# Why is the depletion hole given by the energy derivative of the model potential?

## Question

In model-potential theory the true valence function $\psi$, which oscillates inside the ion core, is replaced by a smooth function $\chi$ that agrees with it outside. The two functions put different amounts of charge into the core. The difference, the depletion hole of Shaw and Harrison, is written as

$$\rho=-\sum_{\rm occ}\Big\langle\chi_{\mathbf k}\Big|\frac{\partial W}{\partial E}\Big|\chi_{\mathbf k}\Big\rangle ,$$

where $W(E)$ is the model potential. I do not see how this follows: the hole is defined by comparing $\chi$ with $\psi$, yet $\psi$ is absent from the right-hand side.

1. Where does the formula come from, and how must $\chi$ be normalised in it?
2. In Shaw's optimised model potential both the well depth $A_l$ and the well radius $R_l$ depend on energy. Why does the hole contain $dA_l/dE$ but no term in $dR_l/dE$?
3. How do I get a number out of it for a simple metal, say a trivalent wiring metal?

## Answer

The true function drops out because its norm inside a sphere is determined by the energy dependence of its logarithmic derivative on the surface, and the model potential is built to reproduce that dependence. For the smooth function the same surface quantity gives the norm minus the expectation value of $\partial W/\partial E$. Equating the two gives the formula. Steps 1 to 4 below answer your first question, step 5 the second, and steps 6 and 7 the third.

### Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr and energies in hartree. A prime means $\partial/\partial r$ and a dot means $\partial/\partial E$.

**P1. The true problem.** Independent, non-relativistic electrons move in a real, local, periodic potential $V$ that depends on neither spin nor energy. The crystal has $N$ identical ions, one per primitive cell of volume $\Omega$, and periodic boundary conditions. There are $ZN$ occupied valence states $\psi_{\mathbf k}$, each normalised to one over the crystal. The label $\mathbf k$ includes band and spin, and so does every sum over occupied states.

**P2. The spheres.** Each ion, with its core electrons, lies inside a sphere of fixed radius $R$. The spheres do not overlap. Inside each of them $V$ is spherically symmetric and no more singular than $1/r$ at the centre.

**P3. The model problem.** Between the spheres the potential stays $V$. Inside each sphere it is replaced by

$$W(E)=\sum_l w_l(r,E)\,P_l ,$$

where $P_l$ projects on angular momentum $l$ about the centre. The symbol $W$ refers to one sphere and is zero outside it. The functions $w_l$ are real, piecewise continuous in $r$, no more singular than $1/r$, and differentiable in $E$ under an integral over $r$, so that a step which moves with energy contributes a delta function to $\dot w_l$.

**P4. Matching.** For every $l$, the regular radial solutions of the two problems have the same logarithmic derivative at $r=R$, at every energy in an interval that contains the occupied band.

The depletion hole is defined as a number of electrons per ion, true minus model:

$$\rho=\sum_{\rm occ}\int_{r<R}\big(|\psi_{\mathbf k}|^2-|\chi_{\mathbf k}|^2\big)\,d^3r . \tag{1}$$

With this convention $\rho<0$ means that the true density has fewer electrons in the sphere than the smooth one. The electric charge of the hole is $-\rho$.

### 1. The Wronskian identity for one partial wave

Fix $l$ and drop the index for now. Write the true radial function as $u(r,E)/r$ and the model one as $v(r,E)/r$, with $u$ and $v$ real and regular at the origin. They obey

$$u''=\Big[\frac{l(l+1)}{r^2}+2(V-E)\Big]u,\qquad v''=\Big[\frac{l(l+1)}{r^2}+2(w-E)\Big]v .$$

Take two energies $E_1$ and $E_2$, and let the subscripts 1 and 2 mark functions evaluated at them. Multiply the equation for $v_1$ by $v_2$, multiply the equation for $v_2$ by $v_1$, and subtract. The centrifugal term cancels, and what is left on the left is a total derivative:

$$\frac{d}{dr}\big(v_2v_1'-v_1v_2'\big)=2\big[(E_2-E_1)-(w_2-w_1)\big]v_1v_2 .$$

Integrate from $0$ to $R$. Regular solutions behave as $r^{l+1}$ near the origin, so the lower limit gives zero. A finite step in $w$ leaves $v$ and $v'$ continuous, so it adds no boundary term. Hence

$$\tfrac12\big[v_2v_1'-v_1v_2'\big]_{R}=\int_0^R\big[(E_2-E_1)-(w_2-w_1)\big]v_1v_2\,dr . \tag{2}$$

The same steps apply to $u$. Because $V$ is the same at both energies, the potential cancels as well:

$$\tfrac12\big[u_2u_1'-u_1u_2'\big]_{R}=(E_2-E_1)\int_0^R u_1u_2\,dr . \tag{3}$$

Where the functions do not vanish at $R$, define the logarithmic derivatives $L_u=u'/u$ and $L_v=v'/v$ there. The left side of (3) is then $\tfrac12u_1u_2\,[L_u(E_1)-L_u(E_2)]$, and likewise for (2). Dividing by $E_2-E_1$ and letting $E_2\to E_1=E$ gives

$$-\tfrac12u(R)^2\,\dot L_u=\int_0^R u^2\,dr,\qquad -\tfrac12v(R)^2\,\dot L_v=\int_0^R(1-\dot w)\,v^2\,dr . \tag{4}$$

So for the true potential the slope of the logarithmic derivative measures the norm inside the sphere. For the model potential it measures the norm weighted by $1-\dot w$.

### 2. Using the matching condition

By P4 the pairs $(u,u')$ and $(v,v')$ at $r=R$ are proportional. Neither pair is $(0,0)$, since a solution of a second-order linear equation with zero value and zero slope at $R$ vanishes identically. We can therefore scale $v$, at each energy, so that

$$v(R,E)=u(R,E),\qquad v'(R,E)=u'(R,E). \tag{5}$$

This form of the condition also covers energies at which $u$ has a node at $R$.

With (5) holding at both $E_1$ and $E_2$, the left sides of (2) and (3) are the same number. Equate the right sides and divide by $E_2-E_1$:

$$\int_0^R(u_1u_2-v_1v_2)\,dr=-\int_0^R\frac{w_2-w_1}{E_2-E_1}\,v_1v_2\,dr .$$

The solutions are continuous in energy, so the limit $E_2\to E_1$ gives, with the index restored,

$$\int_0^R\big(u_l^2-v_l^2\big)\,dr=-\int_0^R\dot w_l\,v_l^2\,dr . \tag{6}$$

Nothing here requires $u_l$ and $v_l$ to have the same number of nodes, so (6) holds when a nodeless $v_l$ replaces an oscillating $u_l$.

To see why P4 asks for an interval of energies, suppose that (5) held at a single energy, with $u(R)\neq0$. Subtracting the two equations (4) would then give

$$\int_0^R(u^2-v^2)\,dr=-\int_0^R\dot w\,v^2\,dr-\tfrac12u(R)^2\big(\dot L_u-\dot L_v\big).$$

The last term still refers to the true potential. Matching over an interval makes $\dot L_u=\dot L_v$ and removes it.

### 3. From partial waves to the crystal

Take a true Bloch state of energy $E_{\mathbf k}$. By P2 it can be expanded inside a sphere as

$$\psi_{\mathbf k}=\sum_{lm}c_{lm}\,\frac{u_l(r,E_{\mathbf k})}{r}\,Y_{lm}(\hat{\mathbf r}),$$

with orthonormal spherical harmonics $Y_{lm}$. Define $\chi_{\mathbf k}$ to be equal to $\psi_{\mathbf k}$ between the spheres, and inside each sphere set

$$\chi_{\mathbf k}=\sum_{lm}c_{lm}\,\frac{v_l(r,E_{\mathbf k})}{r}\,Y_{lm}(\hat{\mathbf r})$$

with the coefficients $c_{lm}$ that $\psi_{\mathbf k}$ has in that sphere.

By (5), $\chi_{\mathbf k}$ and its radial derivative are continuous across each surface. It solves the model equation inside the spheres by construction, and between them because the potential there is unchanged. The coefficients in different spheres differ by the Bloch phase, as they do for $\psi_{\mathbf k}$. Thus $\chi_{\mathbf k}$ is a Bloch eigenfunction of the model problem with the same wave vector and the same energy.

In the integral over one sphere, orthonormality of the $Y_{lm}$ removes all cross terms. Applying (6) to each remaining term gives

$$\int_{r<R}\big(|\psi_{\mathbf k}|^2-|\chi_{\mathbf k}|^2\big)\,d^3r=\sum_{lm}|c_{lm}|^2\int_0^R(u_l^2-v_l^2)\,dr=-\sum_{lm}|c_{lm}|^2\int_0^R\dot w_l\,v_l^2\,dr .$$

The projectors $P_l$ do not depend on energy, so $\dot W=\sum_l\dot w_lP_l$, and the last sum is the expectation value $\langle\chi_{\mathbf k}|\dot W|\chi_{\mathbf k}\rangle$. Inserting this in the definition (1) yields

$$\boxed{\;\rho=-\sum_{\rm occ}\Big\langle\chi_{\mathbf k}\Big|\frac{\partial W}{\partial E}\Big|\chi_{\mathbf k}\Big\rangle\;} \tag{7}$$

The derivative is taken at $E=E_{\mathbf k}$ in each term. The result holds under P1 to P4, with no expansion in the strength of $W$.

### 4. Normalisation and charge balance

The amplitude of $\chi_{\mathbf k}$ in (7) is already fixed, because $\chi_{\mathbf k}$ equals the normalised $\psi_{\mathbf k}$ between the spheres. This condition can be expressed without $\psi_{\mathbf k}$. By Bloch's theorem all $N$ spheres contribute the same norm difference, so for the whole crystal

$$1-\langle\chi_{\mathbf k}|\chi_{\mathbf k}\rangle=-N\langle\chi_{\mathbf k}|\dot W|\chi_{\mathbf k}\rangle . \tag{8}$$

Introduce a ratio that does not depend on the amplitude:

$$f_{\mathbf k}=-N\,\frac{\langle\chi_{\mathbf k}|\dot W|\chi_{\mathbf k}\rangle}{\langle\chi_{\mathbf k}|\chi_{\mathbf k}\rangle}. \tag{9}$$

Equation (8) then reads $1-\langle\chi_{\mathbf k}|\chi_{\mathbf k}\rangle=f_{\mathbf k}\langle\chi_{\mathbf k}|\chi_{\mathbf k}\rangle$. Solving for the norm and substituting in (7) gives

$$\langle\chi_{\mathbf k}|\chi_{\mathbf k}\rangle=\frac1{1+f_{\mathbf k}},\qquad \rho=\frac1N\sum_{\rm occ}\frac{f_{\mathbf k}}{1+f_{\mathbf k}} . \tag{10}$$

You can therefore solve the model problem with any normalisation, form $f_{\mathbf k}$, and use (10).

Now sum (8) over the $ZN$ occupied states and divide by $N$. The number of electrons per cell in the smooth density is

$$Z^*=\frac1N\sum_{\rm occ}\langle\chi_{\mathbf k}|\chi_{\mathbf k}\rangle=Z-\rho . \tag{11}$$

The true density is the smooth density plus a difference that vanishes outside the spheres. The ion has charge $Z$ and the difference has charge $-\rho$, so together they carry $Z-\rho=Z^*$, which neutralises the smooth density. By Gauss's law, the spherical average of their electrostatic potential outside the sphere is that of a point charge $Z^*$.

### 5. The optimised model potential

Let the potential in the outer part of each sphere be that of the ionic charge, $-Z/r$, with the rest of the crystal adding a constant that is absorbed in the zero of energy. In the channels $l\le l_0$ replace the inner part by a flat well:

$$w_l(r,E)=\begin{cases}-A_l(E), & r<R_l(E),\\ -Z/r, & R_l(E)<r<R.\end{cases}$$

The depth and the radius are differentiable functions of energy, chosen so that P4 holds, with $R_l<R$. The higher channels are left unmodelled, $w_l=V$, and contribute nothing to (7).

Change the depth by $\delta A_l$ and the radius by $\delta R_l$. Inside the well the potential changes by $-\delta A_l$. In the thin shell swept by the edge it changes from $-Z/r$ to $-A_l$ if the edge moves outwards, and the reverse if it moves inwards. To first order in the changes,

$$\int_0^R\delta w_l\,v_l^2\,dr=-\delta A_l\int_0^{R_l}v_l^2\,dr+\Big(\frac{Z}{R_l}-A_l\Big)v_l(R_l)^2\,\delta R_l . \tag{12}$$

When the changes are caused by a change of energy, (6) and (12) give

$$\int_0^R(u_l^2-v_l^2)\,dr=\dot A_l\int_0^{R_l}v_l^2\,dr-\Big(\frac{Z}{R_l}-A_l\Big)v_l(R_l)^2\,\dot R_l . \tag{13}$$

For a general well the term in $\dot R_l$ that you expected is present, and it is proportional to the jump of the potential at the edge. Shaw's optimised model potential is defined by the condition that there is no jump:

$$A_l(E)\,R_l(E)=Z . \tag{14}$$

The radius still moves with energy, but its coefficient in (13) is zero. With $\theta$ the unit step function, $\dot w_l=-\dot A_l\,\theta(R_l-r)$, and (7) becomes

$$\boxed{\;\rho=\sum_{\rm occ}\sum_{l\le l_0}\frac{dA_l}{dE}\,\big\langle\chi_{\mathbf k}\big|\theta(R_l-r)P_l\big|\chi_{\mathbf k}\big\rangle\;} \tag{15}$$

Each slope is multiplied by the weight of the corresponding partial wave of $\chi_{\mathbf k}$ inside its well. The hole is thus fixed by the slopes together with the solutions of the model problem, and no core function is needed. The weights are non-negative. Wells that become shallower with rising energy therefore give $\rho\le0$, a deficit of electrons, and wells of constant depth give $\rho=0$.

Equation (12) also shows that it makes no difference whether the slope in (15) is taken at fixed radius or along the curve (14). The derivation of (2) applies equally to two different wells at one energy. If both wells satisfy the matching condition, the left side of (2) vanishes, and so must (12). Along such a family of wells,

$$\Big(\frac{\partial A_l}{\partial R_l}\Big)_{E}=\Big(\frac{Z}{R_l}-A_l\Big)\frac{v_l(R_l)^2}{\int_0^{R_l}v_l^2\,dr}.$$

This is zero under (14). The chain rule then gives $dA_l/dE=(\partial A_l/\partial E)_{R_l}$ at the optimised radius.

### 6. Evaluation with plane waves

To evaluate (15), add one more premise.

**P5. Free-electron approximation.** The smooth functions are taken to be plane waves, $\chi_{\mathbf k}\propto e^{i\mathbf k\cdot\mathbf r}$, with amplitudes fixed by (10). They fill a Fermi sphere of radius $k_F=(3\pi^2Z/\Omega)^{1/3}$, and their energies are $E_k=E_F+\tfrac12(k^2-k_F^2)$.

The expansion of a plane wave in spherical Bessel functions is

$$e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{lm}i^l j_l(kr)\,Y_{lm}^*(\hat{\mathbf k})\,Y_{lm}(\hat{\mathbf r}),$$

and the addition theorem gives $\sum_m|Y_{lm}(\hat{\mathbf k})|^2=(2l+1)/4\pi$. The plane wave has norm $N\Omega$ over the crystal. The fraction of this norm that lies in channel $l$ inside the $N$ wells is therefore

$$p_l(k)=\frac{4\pi(2l+1)}{\Omega}\int_0^{R_l}j_l(kr)^2\,r^2\,dr .$$

Since $\sum_l(2l+1)j_l^2=1$, these fractions, summed over all $l$ with a common radius, give the fraction of the volume occupied by the wells. Lommel's integral puts them in closed form:

$$p_l(k)=\frac{2\pi(2l+1)R_l^3}{\Omega}\Big[j_l(x)^2-j_{l-1}(x)\,j_{l+1}(x)\Big],\qquad x=kR_l . \tag{16}$$

Here $j_{-1}(x)=\cos x/x$, and $R_l=Z/A_l(E_k)$ varies through the band. The ratio (9) becomes

$$f(k)=\sum_{l\le l_0}\dot A_l(E_k)\,p_l(k). \tag{17}$$

With two spin states per wave vector, $N^{-1}\sum_{\rm occ}$ turns into $(\Omega/\pi^2)\int_0^{k_F}k^2\,dk$ for a large crystal, and $\Omega/\pi^2=3Z/k_F^3$. Equation (10) then gives

$$\rho=\frac{3Z}{k_F^3}\int_0^{k_F}\frac{f(k)}{1+f(k)}\,k^2\,dk . \tag{18}$$

Normalising each plane wave to one would drop the denominator and leave the part of (18) that is linear in $f$. For constant slopes this part separates into channels:

$$\rho_{\rm lin}=Z\sum_{l\le l_0}\dot A_l\,\bar p_l,\qquad \bar p_l=\frac{3}{k_F^3}\int_0^{k_F}p_l(k)\,k^2\,dk . \tag{19}$$

Because $f/(1+f)=f-f^2/(1+f)$, we have $\rho\le\rho_{\rm lin}$ whenever $1+f>0$ throughout the band.

### 7. Numerical illustration: a trivalent wiring metal

Take a model metal with $Z=3$, the valence of aluminium. Its lattice, density, well depths and slopes are all assumed, so the results belong to this model.

Assume a face-centred cubic lattice and an electron-sphere radius $r_s=2$ bohr, defined by $\Omega=\tfrac43\pi r_s^3Z$. Then $\Omega=100.5$ bohr³, $k_F=0.960$ bohr⁻¹, and the occupied band is 0.460 hartree wide. Assume that the $s$ and $p$ channels are modelled, $l_0=1$, with depths linear in energy across the band:

$$A_l(E)=A_l(E_F)+\dot A_l\,(E-E_F).$$

The table lists the assumed parameters and what follows from (14), (16) and (19).

| Quantity | $l=0$ | $l=1$ |
|---|---|---|
| $A_l(E_F)$ in hartree, assumed | $1.4$ | $1.6$ |
| $dA_l/dE$, assumed | $-0.3$ | $-0.1$ |
| $R_l$ at the band bottom, in bohr | $1.95$ | $1.82$ |
| $R_l$ at the Fermi level, in bohr | $2.14$ | $1.88$ |
| Mean weight $\bar p_l$ | $0.228$ | $0.0738$ |
| Contribution $Z\dot A_l\bar p_l$ | $-0.205$ | $-0.0221$ |

Half the nearest-neighbour distance is $(4\Omega)^{1/3}/(2\sqrt2)=2.61$ bohr. This exceeds every well radius in the table, so the wells fit inside non-overlapping spheres, as P2 requires. The weights add up to less than one and both slopes are smaller than one in magnitude, so $1+f>0$ throughout the band.

Equation (17) gives $f=-0.0927$ at the band bottom and $f=-0.0635$ at the Fermi level. The two channels add up to $\rho_{\rm lin}=-0.227$, of which the $s$ channel supplies 90 per cent. With the normalisation (10) included, the integral (18) gives

$$\rho=−0.246\ \text{electrons per ion},$$

which is 8.3 per cent larger in magnitude than $\rho_{\rm lin}$. By (11), the smooth density of this model holds $Z^*=3.25$ electrons per cell, balanced by the ionic charge $3$ and the positive charge $0.246$ of the depletion hole.

Which states and which channels make up the hole? The plot follows the two terms of (17), their sum $f$ and the normalised contribution $f/(1+f)$ through the occupied band, for $r_s=2$ bohr and the assumed slopes $\dot A_0=-0.3$ and $\dot A_1=-0.1$. The $s$ channel dominates everywhere but weakens towards the Fermi level, the $p$ channel grows from zero and only partly makes up for this, and the normalisation deepens every state's contribution, most of all at the band bottom.

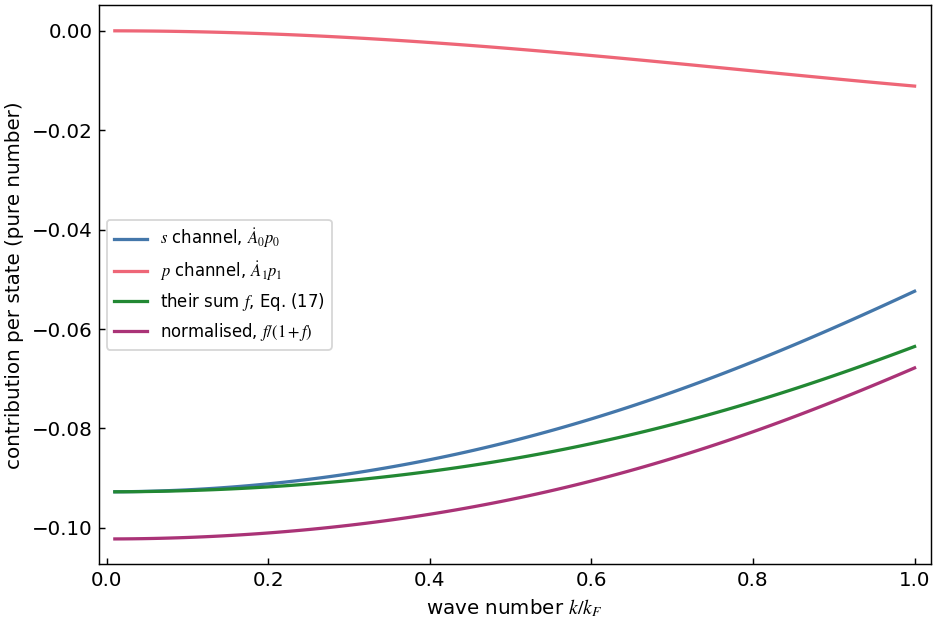

